Exchange energy and hole of the two-dimensional electron gas: limits and scaling

1. Model and conventions

Electrons of areal density n move in a plane with an isotropic mass m. Each carries a flavour σ, which labels its spin and its valley. There are ν flavours: ν = 2 for one valley, and ν = 4 for the two valleys of the silicon (100) inversion layer. One subband is occupied, and the interaction is taken to conserve the flavour of each electron. The state is the zero-temperature Slater determinant of plane waves in which flavour σ, of density n_σ, fills a disc of radius k_σ = √(4πn_σ). Unless stated otherwise the flavours are equally filled, and every radius equals

k_F = √(4πn/ν).

The electrons lie in a semiconductor of relative permittivity ε_s that fills z > 0. An oxide of relative permittivity ε_ox < ε_s fills −D < z < 0, with a perfectly conducting gate behind it. The subband has the probability density p(z) = (b³/2) z² exp(−bz), of mean depth 3/b, and b is held fixed when n varies. In SI units, with e the elementary charge, define

κ = (ε_s + ε_ox)/2,  β = (ε_s − ε_ox)/(ε_s + ε_ox),  C = e²/(4πε₀κ).

The ideal sheet is the limit b → ∞, D → ∞, in which the interaction is C/r. The units of length and energy are a* = ħ²/(mC) and E* = C/a*, and the density parameter is r_s = 1/(a*√(πn)). For κ = 1 and the free-electron mass these units are the bohr and the hartree.

The exchange energy per electron, e_x, is the interaction energy of the determinant less its Hartree energy, divided by the number of electrons. The interaction of an electron with its own images is a one-body term and is counted with the confinement. The pair distribution g(r) includes all flavours and tends to 1 at large r. The exchange hole is h(r) = n[g(r) − 1], and the exchange potential is v_x = ∂(n e_x)/∂n.

2. Results

Hole. With x = k_F r and J₀, J₁ the Bessel functions,

g(r) = 1 − (1/ν)[2J₁(x)/x]².  (1)

The hole holds one missing electron.

Energy. For the ideal sheet e_x equals

e₀ = −4Ck_F/(3π) = −8E*/(3π√ν r_s).  (2)

For one valley k_F a* = √2/r_s and e₀ = −0.6002 E*/r_s. For two valleys k_F a* = 1/r_s and e₀ = −0.4244 E*/r_s.

Spin. At a spin polarisation ζ = (n↑ − n↓)/n, the same in each valley, the ideal sheet has

e_x = e₀ φ(ζ),  φ(ζ) = [(1 + ζ)^(3/2) + (1 − ζ)^(3/2)]/2.  (3)

Local density approximation (LDA). The functional built on (2), and its potential, are

E_x[n] = −[8C/(3√(πν))] ∫ n^(3/2) d²r,  v_x = (3/2)e₀ = −2Ck_F/π.  (4)

Thickness and gate. Write e_x = R e₀, with u = k_F/b and τ = k_F D. Then 0 < R < 1. Without a gate R is a function R_w(u), with the limits

R_w = 1 − c_w u + O(u²),  c_w = 9π(5 + 16β)/[128(1 + β)],  for u → 0,  (5)

R_w ≈ 9π[ln u + 5/6 + 8β/15]/[64(1 + β)u]  for u → ∞.  (6)

For zero thickness R is a function R_g(τ), with the limits

R_g = 1 − c_g/τ + O(1/τ²),  c_g = −3π(1 − β) ln(1 − β)/(16β),  for τ → ∞,  (7)

R_g = [3πτ/(8(1 − β))] [1 − 128(1 + β)τ/(45π(1 − β)) + O(τ²)]  for τ → 0.  (8)

The ideal-sheet formulas thus describe the layer in the window 1/D ≪ k_F ≪ b.

3. Dimensional analysis

The determinant is fixed by the radii k_σ, and its interaction energy is linear in C. Neither m nor ħ can therefore enter e_x. Since C is an energy times a length, e_x is Ck_F times a function of the pure numbers ζ, u, τ and β. The mass enters through r_s when exchange is compared with the kinetic energy.

Both u and τ are proportional to k_F, and k_F is proportional to √n. Differentiating n e₀R gives

v_x/e_x = 3/2 + (1/2) d ln R/d ln k_F.  (9)

The ratio 3/2 of the ideal sheet expresses the absence of any length besides 1/k_F.

The same power follows for a nonuniform density. Compressing a determinant by a factor λ changes n(r) into λ²n(λr) and multiplies its exchange energy by λ. The integral of n^l over the plane is multiplied by λ^(2l − 2). A local power law with the correct scaling must have l = 3/2, as in (4).

4. Proof of the hole, the energy and the potential

The one-particle density matrix of flavour σ is the Fourier transform of its disc:

ρ_σ(r) = ∫ exp(ik·r) d²k/(2π)² = (1/2π) ∫ k J₀(kr) dk = n_σ · 2J₁(k_σ r)/(k_σ r),

where k runs from 0 to k_σ. In a determinant the pair density is the product of the densities less the squared density matrix of each flavour. Hence

g(r) = 1 − Σ_σ ρ_σ(r)²/n²,

and n_σ = n/ν gives (1).

By the convolution theorem, the transform of ρ_σ² at wave number q is the overlap area of two discs whose centres are q apart, divided by (2π)². With y = q/(2k_σ) this is n_σP(y), where

P(y) = (2/π)[arccos y − y√(1 − y²)]  for y ≤ 1,

and P = 0 for y > 1. For equal filling the transform of the hole is therefore −P(q/(2k_F)). Its value at q = 0 is −1, which is the statement that one electron is missing.

Here and below, integrals over y run from 0 to 1. Integration by parts with P′ = −(4/π)√(1 − y²) and P(1) = 0 gives

∫ P dy = 4/(3π),  ∫ yP dy = 1/8,  ∫ y²P dy = 8/(45π).  (10)

The exchange energy per electron is half the interaction of an electron with its hole. Write the transform of the interaction as (2πC/q)F(q), so that the form factor F is 1 for the ideal sheet. Parseval's theorem then gives

e_x = −(C/2) ∫ F(q) P(q/(2k_F)) dq = −Ck_F ∫ P(y) F(2k_F y) dy.  (11)

With F = 1, the first integral in (10) proves (2). For unequal filling each flavour contributes with the weight n_σ/n, so that

e_x = −(4C/(3π)) Σ_σ (n_σ/n) k_σ.

Half the flavours have n_σ = (1 + ζ)n/ν and half have n_σ = (1 − ζ)n/ν. Their radii are k_F√(1 ± ζ), and the sum gives (3).

For the potential, multiply the first form of (11) by n and differentiate at fixed q. Since ∂(nP)/∂n = P − yP′/2 = (2/π) arccos y,

v_x = −(2Ck_F/π) ∫ arccos(y) F(2k_F y) dy.  (12)

The integral of arccos y is 1, which gives the potential in (4). The functional in (4) is the integral of n e₀ with the local value of n.

5. Small and large distances

For x ≪ 1 the series 2J₁(x)/x = 1 − x²/8 + x⁴/192 − … gives

g = 1 − 1/ν + x²/(4ν) − 5x⁴/(192ν) + O(x⁶).

The contact value is 1/2 for one valley and 3/4 for two, because an electron excludes just those of its own flavour. There is no term linear in r.

For x ≫ 1 the asymptotic form J₁(x) ≈ √(2/(πx)) cos(x − 3π/4) gives

1 − g = 4(1 − sin 2x)/(πνx³) + O(1/x⁴).

The tail falls as the inverse cube of the distance and oscillates with the period π/k_F.

The number of electrons missing within the radius x/k_F is the integral of 2J₁²/x from 0 to x. The derivative of J₀² + J₁² is −2J₁²/x, so this number is

N(x) = 1 − J₀(x)² − J₁(x)².

It starts as x²/4 and approaches 1 as 1 − 2/(πx). The crossover between core and tail may be placed at N = 1/2, which is reached at x = 1.68. The first zero of J₁, at x = 3.83, encloses the fraction 0.838 of the hole.

In real space the energy is e₀ = −Ck_F ∫ (J₁/x)² dx, taken from 0 to ∞. The part of this integral beyond a large x is 1/(2πx²) to leading order, a fraction 3/(8x²) of the whole. The energy thus converges with distance one power faster than the charge of the hole.

6. Small and large polarisation

The binomial series gives, for small ζ,

φ = 1 + 3ζ²/8 + 3ζ⁴/128 + O(ζ⁶).

Near full polarisation put δ = 1 − ζ. Expanding the majority term and keeping the minority term whole gives

φ = √2 − (3√2/4)δ + δ^(3/2)/2 + O(δ²).

The nonanalytic term is the exchange energy of the minority discs. Full polarisation multiplies e₀ by √2, as halving ν does in (2). Half of the increase from 1 to √2 is reached at ζ = 0.729.

Differentiating the energy density with respect to n_σ gives the potentials −(2Ck_F/π)√(1 ± ζ), so the minority potential vanishes as √δ. The contact value of the pair distribution is 1 − (1 + ζ²)/ν.

7. Density and degeneracy

This section concerns the ideal sheet, with its Hartree energy cancelled by a uniform positive background. The crossovers are those of the determinant energy e_k + e₀, where the kinetic energy per electron is

e_k = ħ²k_F²/(4m) = E*/(νr_s²).

The ratio of the two terms is

γ = |e₀|/e_k = 8√ν r_s/(3π).

At high density the energy is e_k(1 − γ), with a relative exchange correction proportional to 1/√n. At low density it is e₀(1 − 1/γ), with a relative kinetic correction proportional to √n. The two terms balance at r_s = 3π/(8√ν).

Raising ν at fixed density makes the hole shallower, as 1/ν, and wider, as √ν. Hence e₀ falls in magnitude as 1/√ν. The kinetic energy falls faster, as 1/ν, so γ grows with the degeneracy. A second valley divides |e₀| by √2 and multiplies γ by √2.

A second crossover follows from the curvature of the energy. In the units a* and E* the energy per area is Σ_σ f(n_σ), with

f(n_σ) = πn_σ² − 8n_σ^(3/2)/(3√π).

At equal filling f″ = 2π(1 − 3γ/8). Every small change of the flavour densities has a second-order energy proportional to this one number. The inverse compressibility, the spin stiffness and the valley stiffness are therefore each reduced by the factor 1 − 3γ/8, and they vanish together at

r_s = π/√ν.

A third set of crossovers comes from emptying whole flavours. If ν′ flavours are equally filled and the others are empty, the energy per electron in units of E* is α²/r_s² − 8α/(3πr_s), with α = 1/√ν′. This parabola in α has its minimum at α = 4r_s/(3π), and the allowed α nearest to the minimum gives the lowest of these states. The states with ν′ and ν′ − 1 flavours thus cross at

r_s = (3π/8)[1/√ν′ + 1/√(ν′ − 1)].  (13)

For two valleys the lowest state passes from four flavours to three, two and one as r_s grows. The first crossing, at r_s = 1.27, precedes the loss of local stability at r_s = 1.57.

8. Thickness and gate distance

The form factor. Take a charge at depth z′. In the semiconductor its potential at wave number q is proportional to

exp(−q|z − z′|) + β_q exp(−q(z + z′)).

In the oxide it is proportional to sinh q(z + D), which vanishes on the gate. Continuity of the potential and of the normal displacement at z = 0 requires ε_s(1 − β_q)/(1 + β_q) = ε_ox coth qD. With w = exp(−2qD), the solution is

β_q = (β − w)/(1 − βw).

The interaction carries the prefactor e²/(2ε₀ε_s q), which equals (2πC/q)/(1 + β). It remains to average over the depths of both electrons. For the profile p(z), the separation s = |z − z′| has the probability density (b/8)(3 + 3bs + b²s²) exp(−bs). With ξ = q/b, the averages of the direct term and the image term are

F₁ = 3/[8(1 + ξ)] + 3/[8(1 + ξ)²] + 1/[4(1 + ξ)³],  F₂ = 1/(1 + ξ)⁶.

The form factor and the reduction factor are then

F = (F₁ + β_q F₂)/(1 + β),  R = (3π/4) ∫ P(y) F(2k_F y) dy.  (14)

For q > 0 we have 0 < F₂ < F₁ < 1 and −1 < β_q < β. It follows that 0 < F < 1, and hence 0 < R < 1. The functional (4), applied to the uniform layer, overestimates the magnitude of the exchange energy by the factor 1/R. The hole (1) is unchanged, since it does not depend on the interaction.

Thin layer. Without a gate β_q = β, and F becomes F_w = (F₁ + βF₂)/(1 + β). Its expansion is

F_w = 1 − (15/8 + 6β)ξ/(1 + β) + O(ξ²).

Putting ξ = 2uy and using the second integral in (10) proves (5). The shift of e_x is proportional to n/b.

Thick layer. Split P into 1 and P − 1 in (14). For large u the first part gives

(1/(2u)) ∫ F_w dξ ≈ [(3/8) ln 2u + 1/2 + β/5]/[2u(1 + β)],

where ξ runs from 0 to 2u. In the second part (P − 1)/y is integrable, while ξF_w is bounded and tends to 3/[8(1 + β)]. By dominated convergence F_w may be replaced there by 3/[16(1 + β)uy]. The remaining integral is

∫ (P − 1) dy/y = −ln 2 − 1/2.

Adding the two parts proves (6). The exchange energy now grows as Cb ln u instead of Ck_F. By (9), v_x/e_x approaches 1 as 1 + 1/[2(ln u + 5/6 + 8β/15)].

Distant gate. For zero thickness F₁ = F₂ = 1, and F becomes

F_g = (1 − w)/(1 − βw),  so that 1 − F_g = (1 − β)w/(1 − βw).

The deficit 1 − F_g is confined to q of order 1/D, where P = 1 − O(1/τ). Setting P = 1 in (11) and integrating over w gives, to leading order,

e_x − e₀ = −C(1 − β) ln(1 − β)/(4βD).

Division by e₀ proves (7). This positive shift is independent of the density, because it depends on the total charge of the hole and not on its shape.

Close gate. For qD ≪ 1,

F_g = [2qD/(1 − β)] [1 − (1 + β)qD/(1 − β) + …].

Putting qD = 2τy and using the second and third integrals in (10) proves (8). The leading term is

e_x = −e²nD/(2νε₀ε_ox).

This is −1/ν times the charging energy per electron of the capacitor formed by the sheet and the gate. The interaction has become a contact interaction, and exchange removes the share of it that acts within one flavour. The energy is linear in n, so v_x/e_x tends to 2.

Crossovers. F_w decreases with q and F_g increases with q. Hence R_w falls monotonically from 1 to 0 with u, and R_g rises monotonically from 0 to 1 with τ. Each passes through 1/2 once, and these points define the two crossovers.

Both effects together. Equation (14) can be rearranged as

1 − F = (1 − F_w) + F₂(1 − F_g).

For bD ≫ 1, F₂ is close to 1 wherever the gate term contributes. Inside the window 1/D ≪ k_F ≪ b the leading corrections therefore add:

1 − R ≈ c_w k_F/b + c_g/(k_F D).

This sum is least at k_F = √(c_g b/(c_w D)), where it equals 2√(c_w c_g/(bD)). The smallest relative error of the ideal-sheet energy thus decreases as the inverse square root of bD.

9. Numbers for a silicon (100) inversion layer

Take ν = 4 and ε_s = 11.7, the compiled static dielectric constant of silicon at 300 K (Ioffe Institute), which the model adopts as a constant. The assumed parameters are an in-plane mass of 0.2 free-electron masses, an oxide permittivity of 4, a mean depth 3/b of 3 nm and an oxide thickness of 10 nm. The numbers below belong to this model.

The derived constants are κ = 7.85, β = 0.490, C = 183 meV nm, a* = 2.08 nm and E* = 88.3 meV. The coefficients in (5) and (7) are c_w = 1.90 and c_g = 0.413.

The crossovers of the ideal sheet, from section 7, are as follows.

Condition | r_s | n (cm⁻²)
Exchange and kinetic energies balance | 0.589 | 2.13 × 10¹³
Four and three flavours cross | 1.27 | 4.58 × 10¹²
Three and two flavours cross | 1.51 | 3.22 × 10¹²
Stiffness of the four-flavour state vanishes | 1.57 | 2.99 × 10¹²
Two flavours and one cross | 2.01 | 1.82 × 10¹²

The next table gives the four-flavour determinant at three densities, with the integrals (12) and (14) evaluated numerically. The two lower densities lie below the first crossing (13), so equal filling is imposed there as a premise.

n (cm⁻²) | 10¹¹ | 10¹² | 10¹³
k_F (nm⁻¹) | 0.0560 | 0.177 | 0.560
r_s | 8.59 | 2.72 | 0.859
Radius holding half the hole (nm) | 30.0 | 9.48 | 3.00
e_k (meV) | 0.299 | 2.99 | 29.9
e₀ (meV) | −4.36 | −13.8 | −43.6
u | 0.0560 | 0.177 | 0.560
τ | 0.560 | 1.77 | 5.60
R_w, thickness alone | 0.906 | 0.764 | 0.539
R_g, gate alone | 0.554 | 0.802 | 0.930
R, both | 0.508 | 0.599 | 0.482
e_x = R e₀ (meV) | −2.22 | −8.26 | −21.0
v_x/e_x | 1.66 | 1.48 | 1.34

At the lowest density the gate reduces exchange more than the thickness does, and v_x/e_x exceeds 3/2. At the highest density the thickness has the larger effect, and the ratio is below 3/2. At the middle density the leading-order forms (5) and (7) give 0.663 and 0.767, against the full values 0.764 and 0.802.

The gate crossover R_g = 1/2 lies at τ = 0.452, or n = 6.51 × 10¹⁰ cm⁻². The thickness crossover R_w = 1/2 lies at u = 0.673, or n = 1.44 × 10¹³ cm⁻².

Between them the full factor R, for the model's bD = 10, passes through a maximum of 0.600 at n = 7.82 × 10¹¹ cm⁻². By (9), the relation v_x = (3/2)e_x holds at that density. The ideal-sheet functional (4) there overestimates the magnitudes of the energy and of the potential by the same factor, 1.67.

How close does the layer come to the ideal sheet as its density is varied? The figure shows R, R_w and R_g against n for four equally filled flavours, with β = 0.490, 3/b = 3 nm and D = 10 nm held fixed. The full factor stays close to the rising gate curve at low density and approaches the falling thickness curve at high density, and its broad maximum between them remains well short of 1.

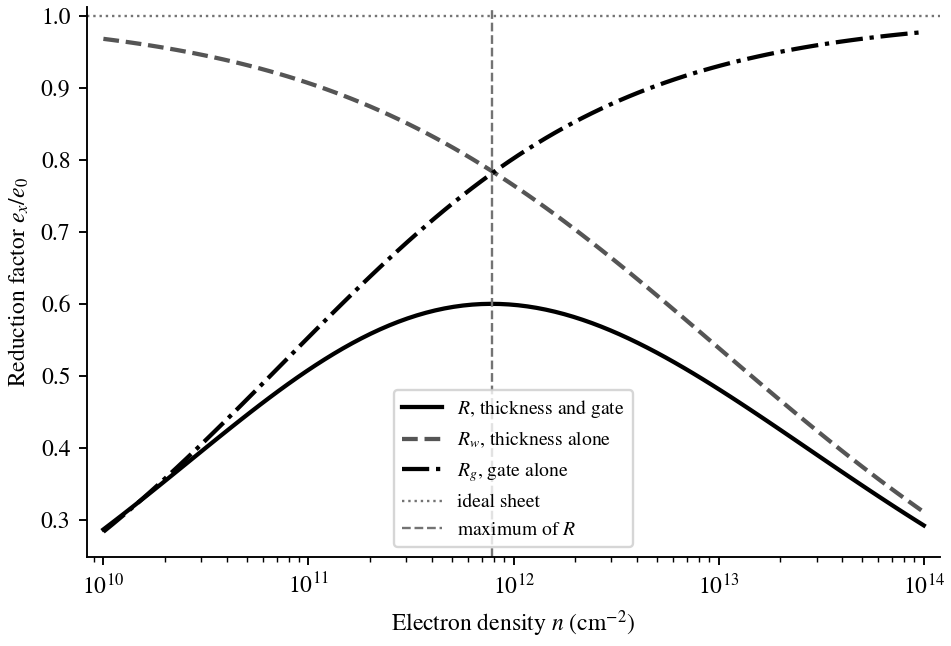

